# Friction felt during a barrier crossing

An oxygen ion hops into a neighbouring vacancy in a model of a hot oxide. Near the barrier top, the potential is a parabola of frequency $\omega_b$. The surrounding lattice exerts friction with an assumed exponential memory, $\Gamma(t)=(\gamma/\tau)e^{-t/\tau}$, where $\gamma$ is the static friction and $\tau$ the memory time. In Grote-Hynes theory, the ion leaves the top at a growth rate $\lambda$ given by

$$\lambda^2+\lambda\,\hat\Gamma(\lambda)=\omega_b^2,\qquad \hat\Gamma(\lambda)=\frac{\gamma}{1+\lambda\tau}.$$

Here $\hat\Gamma(\lambda)$ is the friction felt during the crossing. The transmission is $\kappa=\lambda/\omega_b$; without memory, $\hat\Gamma=\gamma$.

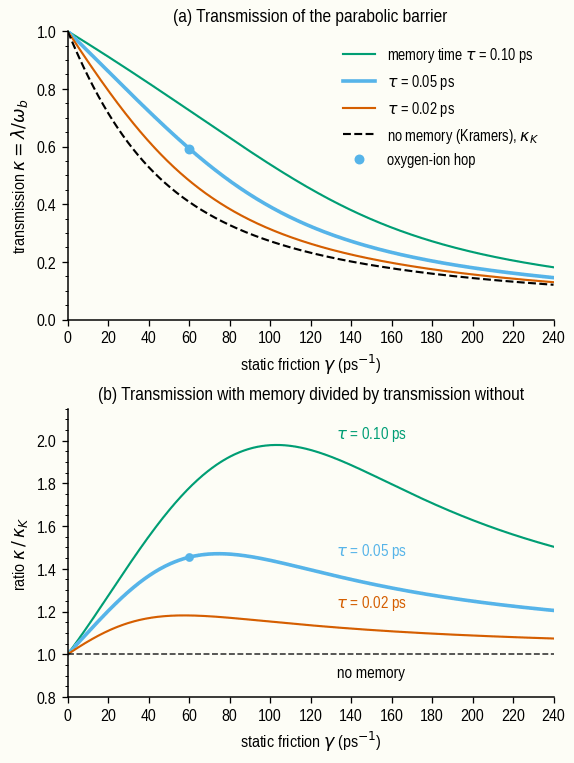

## Exercise

The value of $\omega_b$ is withheld.

1. Find the friction felt by the marked ion, using only a straightedge on panel (a).
2. From this result, estimate $\lambda$ and $\omega_b$.
3. Stay on the curve of the marked ion, but move to $\kappa=0.2$. What share of the static friction is felt there, and why does it differ from the share at the marker?

## Solution

**1.** All curves share one $\omega_b$, so equal heights mean equal $\lambda$. By the first equation, they also mean equal $\hat\Gamma(\lambda)$. On the dashed curve, the friction felt is simply the abscissa. A horizontal line from the marker therefore meets the dashed curve at the required value:

$$\hat\Gamma(\lambda)\approx32\ \mathrm{ps^{-1}}.$$

The marker itself lies at $\gamma=60\ \mathrm{ps^{-1}}$, so the ion feels about 53% of the static friction.

**2.** The horizontal shift also measures the growth rate:

$$\lambda\tau=\frac{\gamma}{\hat\Gamma}-1\approx\frac{60}{32}-1=0.875.$$

With $\tau=0.05$ ps, $\lambda\approx17.5\ \mathrm{ps^{-1}}$. Dividing by the marker's height, about 0.59, gives $\omega_b\approx30\ \mathrm{ps^{-1}}$.

The dashed curve offers a separate check. Setting $\kappa_K=1/2$ in the memoryless equation gives $\gamma=3\omega_b/2$. Two thirds of the abscissa at half transmission should thus reproduce $\omega_b$ within reading error.

**3.** At height 0.2, the dashed curve lies near $141\ \mathrm{ps^{-1}}$ and the thick blue curve near $182\ \mathrm{ps^{-1}}$. The share felt is

$$\frac{141}{182}\approx0.77.$$

The growth time $1/\lambda$ has lengthened from about 0.06 ps to $1/(0.2\times30)\approx0.17$ ps. It now exceeds the memory time more than threefold, so more of the bath's delayed response arrives while the ion's fate is still open.

This also explains the falling right-hand side of the blue curve in panel (b). Strong friction slows the crossing, and a slower crossing gives the bath time to act almost as if it had no memory.